# Melt depth held out by a non-wetted pore

**Statement.** A cylindrical pore of radius $r$ opens into a melt of density $\rho$ and surface tension $\gamma$. The contact angle $\theta$, measured through the melt, exceeds $\pi/2$. The free melt surface and the pore gas are at the same ambient pressure. The pore stays dry while its mouth lies at a depth $h$ below

$$H=\frac{2\gamma|\cos\theta|}{\rho g r}.$$

**Premises.** The melt is at rest, the pore wall is smooth, the mouth has a sharp edge, and $\theta$ is single-valued. The melt pressure is taken as uniform over the mouth.

## Proof at the mouth

The melt exceeds the pore gas in pressure by $\rho g h$. A meniscus pinned at the edge is a spherical cap bulging into the pore. If it meets the plane of the mouth at angle $\beta$, its radius of curvature is $r/\sin\beta$, and the Young–Laplace law gives

$$\rho g h=\frac{2\gamma\sin\beta}{r}.$$

The cap meets the pore wall at the angle $\pi/2+\beta$. The contact line stays pinned while this angle is below $\theta$. At the limit $\beta=\theta-\pi/2$, so $\sin\beta=|\cos\theta|$ and $h=H$.

## Smallest model: one pore, one coordinate

Take a horizontal pore with its axis at depth $h$, beside a melt so wide that its level stays fixed. Let a meniscus of fixed shape advance by $x$ from the mouth. Two energies change:

- Melt replaces gas on the wall area $2\pi r x$. By Young's law this costs $-\gamma\cos\theta=\gamma|\cos\theta|$ per area.
- The melt volume $\pi r^2x$ moves from the free surface to the mean depth $h$, which releases $\pi r^2\rho g h x$.

The work against the ambient pressure cancels, since the gas gains at the free surface the volume that it loses in the pore. Hence

$$E(x)=\left(2\pi r\gamma|\cos\theta|-\pi r^2\rho g h\right)x=\pi r^2\rho g\,(H-h)\,x.$$

For $h<H$ advance costs energy; for $h>H$ it releases energy. The slope vanishes at the same $H$ as in the general statement.

## Numbers for a model coating

The model silicon nitride coating has $\theta=$ 95° after partial deoxidation and an assumed 120° before it. Further assumed values are $\gamma=$ 0.75 J/m², $\rho=$ 2500 kg/m³ and $r=$ 20 µm. The melt depth at the pore is $h=$ 0.3 m, and $g=$ 9.81 m/s².

| State | $\theta$ | $H$ (m) | $dE/dx$ (J/m) |
|---|---|---|---|
| Before | 120° | 1.53 | 3.79 × 10⁻⁵ |
| After | 95° | 0.267 | −1.03 × 10⁻⁶ |

The pinned cap must meet the wall at 95.6° to carry this depth. That is below the first contact angle and above the second, so the pore is dry before deoxidation and fills after it. The energy slopes have the corresponding signs.

Solving $H=h$ for the radius gives the limit after deoxidation:

$$r_{\max}=\frac{2\gamma|\cos\theta|}{\rho g h}.$$

Its value is 17.8 µm. In a coating of independent cylindrical pores at this depth, all with this contact angle, every pore stays dry if the widest has a radius below $r_{\max}$.

At the radius of the model pore, 20 µm, the melt depth $h=$ 0.3 m lies below the curve for the coating before deoxidation and above the curve for it afterwards. The curves give $H$ against $r$ for $\theta=$ 120° and 95°, with $\gamma=$ 0.75 J/m² and $\rho=$ 2500 kg/m³ held fixed. The lower one crosses the melt depth at $r_{\max}=$ 17.8 µm.

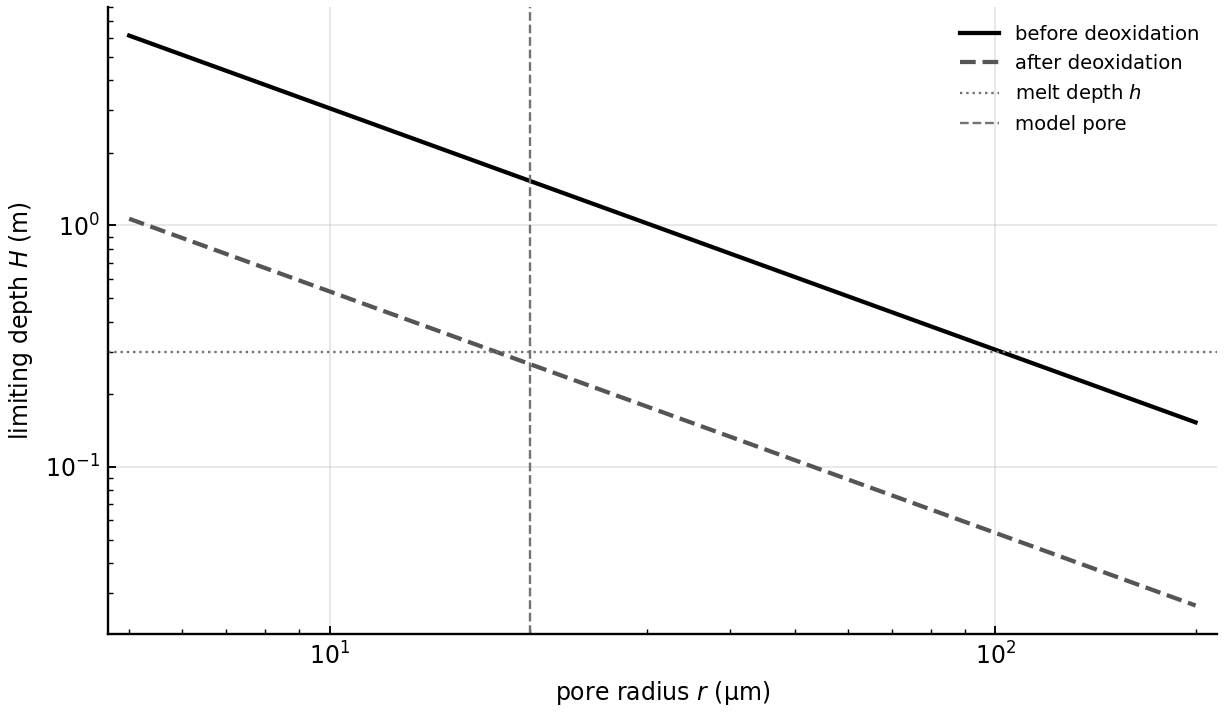

